\section{Dimensional crossover and Tarazona's tensor functional}

\subsection{Premises and notation}

Consider a classical one-component fluid of hard spheres of radius $R$, diameter $\sigma=2R$ and one-body density $\rho(\mathbf r)$. All free energies are excess free energies in units of $k_BT$. The functional $F[\rho]$ does not depend on the external potential. When that potential confines the centres to a point, a line or a plane, the same functional must therefore describe a small cavity, hard rods or hard discs. This is the requirement of dimensional crossover.

A sphere whose surface passes through $\mathbf r$ has its centre at $\mathbf r-R\mathbf e$, with $\mathbf e$ a unit vector. The density of such spheres per solid angle is $\nu(\mathbf r,\mathbf e)=R^2\rho(\mathbf r-R\mathbf e)$. Define the weighted densities
\begin{equation}
n_3=\int d^3r'\,\rho(\mathbf r')\,\Theta(R-|\mathbf r-\mathbf r'|),\qquad
(n_2,\ \mathbf n_V,\ \mathsf T)=\int d\Omega\,\nu\,(1,\ \mathbf e,\ \mathbf e\mathbf e).
\label{eq:weights}
\end{equation}
Thus $n_2$, $\mathbf n_V$ and $\mathsf T$ are the convolutions of $\rho$ with $\delta(R-r)$, $\hat{\mathbf r}\,\delta(R-r)$ and $\hat{\mathbf r}\hat{\mathbf r}\,\delta(R-r)$, and $\mathrm{tr}\,\mathsf T=n_2$. We assume $n_3<1$ throughout.

\subsection{The cavity free energy and Rosenfeld's functional}

Let a cavity hold at most one centre. With local activity $\zeta(\mathbf r)$, its grand partition function is $\Xi=1+\int\zeta\,d^3r$. The density is $\rho=\zeta/\Xi$ and the mean occupation is $N=1-1/\Xi$. The equilibrium condition $\rho=\zeta\exp(-\delta F/\delta\rho)$ then gives $\delta F/\delta\rho=\ln\Xi=-\ln(1-N)$. Integrating from the empty cavity yields, for any shape of the density,
\begin{equation}
F=\varphi_0(N)=N+(1-N)\ln(1-N),
\label{eq:phi0}
\end{equation}
with derivatives
\begin{equation}
\varphi_0'=-\ln(1-N),\qquad \varphi_0''=\frac1{1-N},\qquad \varphi_0'''=\frac1{(1-N)^2}.
\end{equation}

Our starting point is Rosenfeld's functional $F=F_1+F_2+F_3$, with $F_k=\int\Phi_k\,d^3r$. Its three terms carry these three derivatives:
\begin{equation}
\Phi_1=\frac{n_2}{4\pi R^2}\,\varphi_0'(n_3),\quad
\Phi_2=\frac{n_2^2-\mathbf n_V^2}{4\pi R}\,\varphi_0''(n_3),\quad
\Phi_3^{\rm R}=\frac{n_2^3-3n_2\mathbf n_V^2}{24\pi}\,\varphi_0'''(n_3).
\label{eq:rosenfeld}
\end{equation}
We use the known result that minus its second functional derivative at uniform density is the Percus--Yevick (PY) direct correlation function. At bulk packing fraction $\eta_b$ one has $n_3=\eta_b$, $n_2=3\eta_b/R$ and $\mathbf n_V=0$. The free energy per particle $f_b$ and the pressure $p$ follow as
\begin{equation}
f_b=-\ln(1-\eta_b)+\frac{3\eta_b}{1-\eta_b}+\frac{3\eta_b^2}{2(1-\eta_b)^2},\qquad
\frac{p}{\rho k_BT}=1+\eta_b\frac{df_b}{d\eta_b}=\frac{1+\eta_b+\eta_b^2}{(1-\eta_b)^3},
\label{eq:bulk}
\end{equation}
which is the PY compressibility equation of state.

\subsection{A delta-peak density}

To define products of delta functions, spread the occupation $N$ uniformly over a spherical shell of radius $\epsilon<R$ about the origin and let $\epsilon\to0$. The surface densities vanish for $|r-R|>\epsilon$. For $|r-R|<\epsilon$, a centre lies at distance $(r^2+\epsilon^2-2r\epsilon\mu)^{1/2}$ from $\mathbf r$, where the cosine $\mu$ is uniform on $[-1,1]$. The centres at distance $R$ form a circle, so the vectors $\mathbf e$ cover a cone about $\hat{\mathbf r}$ with $\mathbf e\cdot\hat{\mathbf r}=\xi$. Integration over $\mu$ and the law of cosines give
\begin{equation}
n_3=N\,\frac{R^2-(r-\epsilon)^2}{4r\epsilon},\quad
n_2=\frac{NR}{2r\epsilon},\quad
\mathbf n_V=\xi n_2\hat{\mathbf r},\quad
\xi=\frac{r^2+R^2-\epsilon^2}{2rR}.
\end{equation}
Put $r=R+\epsilon x$ with $|x|<1$. To leading order in $\epsilon$, $n_3=N(1-x)/2$, $n_2=N/(2\epsilon)$, $1-\xi^2=\epsilon^2(1-x^2)/R^2$ and $d^3r=4\pi R^2\epsilon\,dx$. Hence
\begin{equation}
F_1\to\frac N2\int_{-1}^1\varphi_0'(n_3)\,dx=\varphi_0(N).
\end{equation}
The combination $n_2^2-\mathbf n_V^2=n_2^2(1-\xi^2)$ stays bounded while the volume shrinks as $\epsilon$, so $F_2\to0$. The first two terms thus supply the whole cavity free energy, and the third ought to vanish. Its numerator, however, approaches $-2n_2^3$, so that
\begin{equation}
F_3^{\rm R}\simeq-\frac{R^2N^3}{24\epsilon^2}\int_{-1}^1\varphi_0'''(n_3)\,dx
=-\frac{R^2}{12\epsilon^2}\,\frac{N^3}{1-N}\to-\infty .
\label{eq:divergence}
\end{equation}

\subsection{Centres on a line}

Let the centres lie on the $z$ axis with a smooth line density $\lambda(z)$ of bounded support. At height $z$ and distance $b<R$ from the axis, put $t=(R^2-b^2)^{1/2}$ and $\lambda_\pm=\lambda(z\pm t)$. Then
\begin{equation}
n_3=\int_{z-t}^{z+t}\lambda(z')\,dz'.
\end{equation}
Two centres, at $z\pm t$, contribute to the surface densities. The Jacobian of the delta function gives them weights $R\lambda_\pm/t$, and their directions obey $\mathbf e_+\cdot\mathbf e_-=1-2t^2/R^2$. Therefore
\begin{equation}
n_2=\frac Rt(\lambda_++\lambda_-),\qquad n_2^2-\mathbf n_V^2=4\lambda_+\lambda_- .
\label{eq:line}
\end{equation}
Since $\partial_tn_3=\lambda_++\lambda_-$, $\partial_zn_3=\lambda_+-\lambda_-$ and $\partial_t^2n_3=\partial_z^2n_3$, the chain rule gives
\begin{equation}
\partial_t\varphi_0(n_3)=(\lambda_++\lambda_-)\varphi_0',\qquad
(\partial_t^2-\partial_z^2)\varphi_0(n_3)=4\lambda_+\lambda_-\varphi_0''.
\end{equation}
Define $G(t)=\int\varphi_0(n_3)\,dz$. The volume element is $2\pi t\,dt\,dz$, and the term in $\partial_z^2$ integrates to zero because the support is bounded. It follows that
\begin{equation}
F_1+F_2=\frac1{2R}\int_0^R(G'+tG'')\,dt=\frac1{2R}\big[tG'\big]_0^R=\frac12G'(R),
\end{equation}
or explicitly
\begin{equation}
F_1+F_2=-\int dz\,\frac{\lambda(z+R)+\lambda(z-R)}2\,
\ln\!\left[1-\int_{z-R}^{z+R}\lambda(z')\,dz'\right].
\label{eq:percus}
\end{equation}
This is Percus's functional for hard rods of length $\sigma$.

Suppose the support of $\lambda$ lies in an interval shorter than $\sigma$. Whenever one end of $[z-R,z+R]$ is inside that interval, the other is outside. Each half of \eqref{eq:percus} is then the integral of a total derivative and equals $\varphi_0(N)/2$, with $N=\int\lambda\,dz$. The sum is $\varphi_0(N)$ for any shape of $\lambda$, including the limit of two sharp peaks less than $\sigma$ apart, which defines the two-point cavity.

The third term should therefore vanish on a line as well. By \eqref{eq:line}, Rosenfeld's numerator is $-2n_2^3+12n_2\lambda_+\lambda_-$. As $t\to0$ this gives $2\pi t\,\Phi_3^{\rm R}\simeq-4R^3\lambda(z)^3/(3t^2)$, and the integral over $t$ again diverges negatively.

\subsection{Construction of the tensor term}

Keep $\Phi_1$ and $\Phi_2$, and seek a third term of the form
\begin{equation}
\Phi_3=\frac{\varphi_0'''(n_3)}{24\pi}\int d\Omega_1\,d\Omega_2\,d\Omega_3\;\nu_1\nu_2\nu_3\,K(\mathbf e_1,\mathbf e_2,\mathbf e_3),
\label{eq:kernel}
\end{equation}
where $\nu_i=\nu(\mathbf r,\mathbf e_i)$. With $c_{ij}=\mathbf e_i\cdot\mathbf e_j$, Rosenfeld's term corresponds to $K=1-c_{12}-c_{23}-c_{31}$. Its value $-2$ for three coincident directions produces \eqref{eq:divergence}. We impose three conditions.
\begin{enumerate}
\item[(i)] $K$ is a permutation-symmetric polynomial in the $c_{ij}$, of degree at most two in each $\mathbf e_i$. It then factorises into the weighted densities \eqref{eq:weights}.
\item[(ii)] $K$ vanishes whenever two of the directions coincide.
\item[(iii)] The isotropic average of $K$ over $\mathbf e_3$ equals Rosenfeld's value, $1-c_{12}$.
\end{enumerate}
Condition (i) allows $K=k_0+k_1S_1+k_2S_2+k_3P+k_4Q$. The constant integrates to $n_2^3$ in \eqref{eq:kernel}; the other invariants and their integrals are
\begin{equation}
\begin{aligned}
S_1&=c_{12}+c_{23}+c_{31}&&\longrightarrow\ 3n_2\,\mathbf n_V^2,\\
S_2&=c_{12}^2+c_{23}^2+c_{31}^2&&\longrightarrow\ 3n_2\,\mathrm{tr}\,\mathsf T^2,\\
P&=c_{12}c_{23}+c_{23}c_{31}+c_{31}c_{12}&&\longrightarrow\ 3\,\mathbf n_V\cdot\mathsf T\cdot\mathbf n_V,\\
Q&=c_{12}c_{23}c_{31}&&\longrightarrow\ \mathrm{tr}\,\mathsf T^3.
\end{aligned}
\label{eq:invariants}
\end{equation}
For $\mathbf e_1=\mathbf e_2$ and $c_{23}=c_{31}=c$, they become $1+2c$, $1+2c^2$, $2c+c^2$ and $c^2$. Condition (ii), applied to each power of $c$, requires
\begin{equation}
k_0+k_1+k_2=0,\qquad k_1+k_3=0,\qquad 2k_2+k_3+k_4=0.
\label{eq:condii}
\end{equation}
The average of $\mathbf e_3$ is zero and that of $\mathbf e_3\mathbf e_3$ is one third of the unit tensor. The four invariants therefore average to $c_{12}$, $c_{12}^2+2/3$, $c_{12}/3$ and $c_{12}^2/3$, and condition (iii) requires
\begin{equation}
k_0+\tfrac23k_2=1,\qquad k_1+\tfrac13k_3=-1,\qquad k_2+\tfrac13k_4=0.
\label{eq:condiii}
\end{equation}
The middle equations of \eqref{eq:condii} and \eqref{eq:condiii} give $k_3=-k_1=3/2$. The last equations then give $k_2=3/2$ and $k_4=-9/2$. Both first equations are satisfied by $k_0=0$. The unique kernel obeying (i)--(iii) is thus $K=\tfrac32(P-S_1+S_2-3Q)$, and \eqref{eq:invariants} turns it into Tarazona's tensor term,
\begin{equation}
\boxed{\;\Phi_3^{\rm T}=\frac3{16\pi}\,
\frac{\mathbf n_V\cdot\mathsf T\cdot\mathbf n_V-n_2\,\mathbf n_V\cdot\mathbf n_V-\mathrm{tr}\,\mathsf T^3+n_2\,\mathrm{tr}\,\mathsf T^2}{(1-n_3)^2}\;}
\label{eq:tensor}
\end{equation}

\paragraph{Bulk.} At uniform density $\nu$ is isotropic. In the free energy and its first two functional derivatives, at least one of the three factors $\nu_i$ remains undifferentiated, so $K$ enters through its average over one direction. By (iii), the equation of state \eqref{eq:bulk} and the PY direct correlation function are unchanged.

\paragraph{Line and two-point cavity.} With the two directions $\mathbf e_\pm$ available, any triple contains a coincident pair. By (ii), $\Phi_3^{\rm T}=0$. The full functional reduces to the hard-rod functional \eqref{eq:percus}, and to $\varphi_0(N)$ for the two-point cavity.

\paragraph{Delta peak.} For directions spread uniformly on a cone of cosine $\xi$, put $s=1-\xi^2$. With the third axis along the cone axis, $\mathsf T=n_2\,\mathrm{diag}(s/2,s/2,\xi^2)$, and the numerator in \eqref{eq:tensor} is
\begin{equation}
n_2^3\left[\xi^4-\xi^2-\xi^6-\tfrac14s^3+\xi^4+\tfrac12s^2\right]=\tfrac14n_2^3s^2(1-3\xi^2).
\end{equation}
Rosenfeld's numerator is $n_2^3(1-3\xi^2)$, so on a cone
\begin{equation}
\Phi_3^{\rm T}=\tfrac98s^2\,\Phi_3^{\rm R}.
\label{eq:cone}
\end{equation}
For the shell, $s^2=O(\epsilon^4)$. The divergence \eqref{eq:divergence} is replaced by $F_3^{\rm T}=O(\epsilon^2)$, and $F\to\varphi_0(N)$.

\subsection{Illustration: a monolayer in a narrow slit}

Two hard walls a distance $H=\sigma(1+w)$ apart confine the centres to $|z|\le wR$. Take a laterally uniform fluid with $\rho_A$ spheres per unit area and area fraction $\eta=\pi R^2\rho_A<1$. For $w\to0$ the density is $\rho_A\delta(z)$. At height $z=Ru$ with $|u|<1$, the directions form a cone with $\xi=u$, and
\begin{equation}
n_2=2\eta/R,\qquad n_3=\eta s,\qquad s=1-u^2.
\end{equation}
For $w>0$ the weighted densities are averages of those of a plane over the heights of the centres. They are bounded, obey $n_3\le\eta$ and converge for $|z|\ne R$. By dominated convergence, the limit $w\to0$ is independent of the profile across the slit.

With $D=1-\eta s$, equations \eqref{eq:rosenfeld} and \eqref{eq:cone} give the limiting free energies per particle, $f_k=\rho_A^{-1}\int\Phi_k\,dz$:
\begin{equation}
\begin{aligned}
f_1&=-\int_0^1\ln D\,du,& f_2&=2\eta\int_0^1\frac sD\,du,\\
f_3^{\rm R}&=\frac{2\eta^2}3\int_0^1\frac{1-3u^2}{D^2}\,du,\qquad&
f_3^{\rm T}&=\frac{3\eta^2}4\int_0^1\frac{s^2(1-3u^2)}{D^2}\,du.
\end{aligned}
\label{eq:planar}
\end{equation}
Integrate $f_1$ by parts, and substitute $\eta s=1-D$ and $\eta(1-3u^2)=3-2\eta-3D$. Apart from polynomials, two integrals remain:
\begin{equation}
I=\int_0^1\frac{du}D=\frac{\arcsin\sqrt\eta}{\sqrt{\eta(1-\eta)}},\qquad
\int_0^1\frac{du}{D^2}=\frac{1+I}{2(1-\eta)}.
\end{equation}
They give $f_1=2-2(1-\eta)I$ and $f_2=2I-2$, and hence
\begin{equation}
\begin{aligned}
f_1+f_2&=2\eta I,\\
f_3^{\rm R}&=\frac{\eta\,[3-2\eta-(3-4\eta)I]}{3(1-\eta)},\\
f_3^{\rm T}&=\frac{3\,[15-14\eta-(15-24\eta+8\eta^2)I]}{8\eta(1-\eta)}.
\end{aligned}
\label{eq:closed}
\end{equation}
Both third terms are finite in the plane. Expanding the integrands of \eqref{eq:planar} gives the totals
\begin{equation}
f^{\rm R}=2\eta+\tfrac43\eta^2+O(\eta^3),\qquad
f^{\rm T}=2\eta+\left(\tfrac43+\tfrac8{35}\right)\eta^2+O(\eta^3).
\end{equation}
Comparison with the virial series $f=B_2\rho_A+\tfrac12B_3\rho_A^2+\dots$ shows that both functionals give the hard-disc coefficient $B_2=\pi\sigma^2/2$. The ratio $B_3/B_2^2$ is 0.6667 with Rosenfeld's term and 0.7810 with the tensor term. The known hard-disc value is $4/3-\sqrt3/\pi=0.7820$. The tensor functional thus falls short of this coefficient by 0.13 per cent, and Rosenfeld's by 14.7 per cent.

For a slit of finite width, take a flat profile of centres as a trial density. Averaging over their heights gives
\begin{equation}
n_3=\eta(m_0-m_2),\qquad
(n_2,\ n_{V,z},\ T_{zz})=\frac{2\eta}R(m_0,\ m_1,\ m_2),\qquad
T_{xx}=T_{yy}=\frac{n_2-T_{zz}}2,
\end{equation}
where $m_j=(2w)^{-1}\int v^j\,dv$, taken over $|v|\le1$ and $|v-u|\le w$. The table lists the free energies per particle at $\eta=0.3$. Its first row follows from \eqref{eq:closed}, and its second from numerical integration of \eqref{eq:rosenfeld} and \eqref{eq:tensor} with $w=0.05$.

\begin{center}
\begin{tabular}{lccccc}
\hline
$H/\sigma$ & $f_1+f_2$ & $f_3^{\rm R}$ & $f_3^{\rm T}$ & $f^{\rm R}$ & $f^{\rm T}$\\
\hline
$\to1$ & 0.7589 & 0.0176 & 0.0415 & 0.7765 & 0.8004\\
1.05 & 0.7584 & 0.0206 & 0.0415 & 0.7790 & 0.7999\\
\hline
\end{tabular}
\end{center}

At this width both totals lie within one per cent of their planar limits. In the planar limit the lateral pressure, in units of $\rho_Ak_BT$, is $1+\eta\,df/d\eta$, which equals 2.036 for Rosenfeld's functional and 2.088 for the tensor functional.

The two third terms vanish with different powers of $\eta$ in the dilute monolayer: $f_3^{\rm T}$ approaches $\frac{8}{35}\eta^2$, whereas $f_3^{\rm R}$ falls as $\eta^3$ and adds nothing to $B_3$. The figure shows both on logarithmic axes, together with the common part $f_1+f_2$, from the planar limit \eqref{eq:closed}. With increasing $\eta$ their ratio moves closer to one, and both become a substantial part of the free energy.

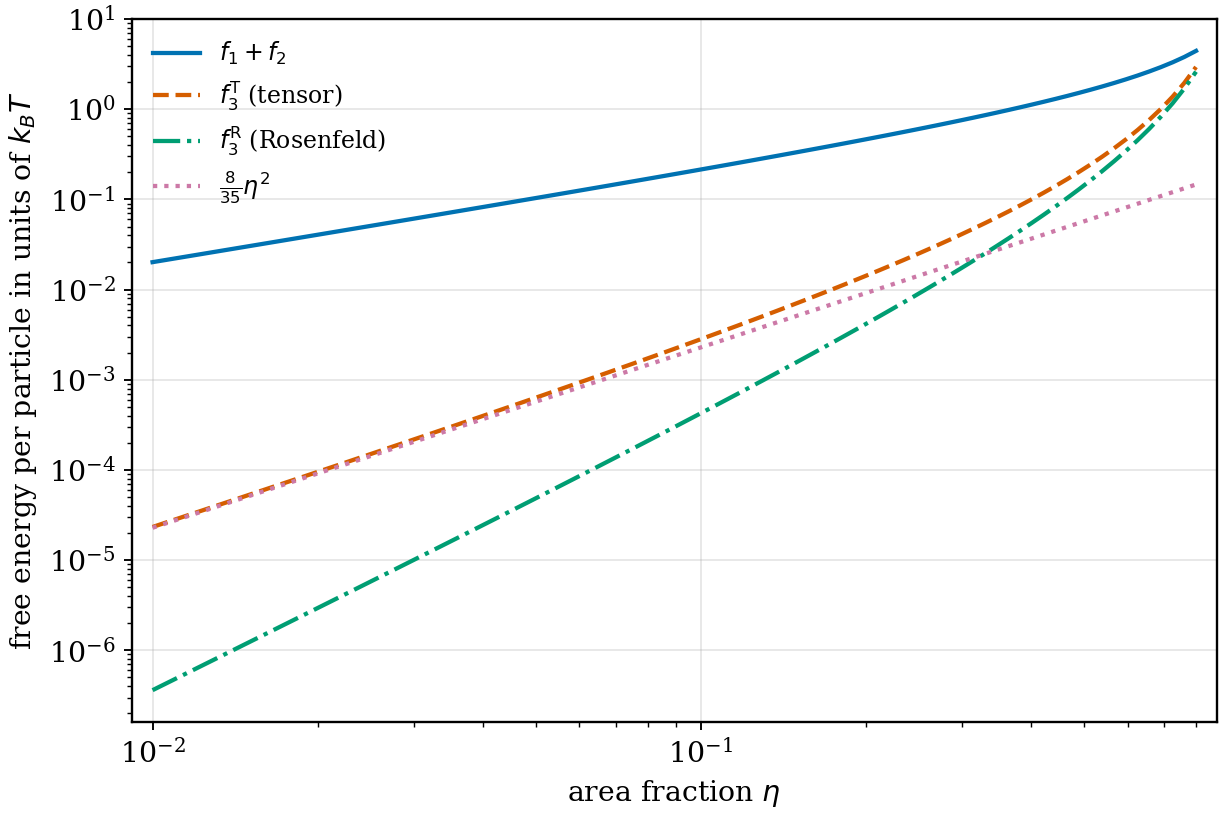

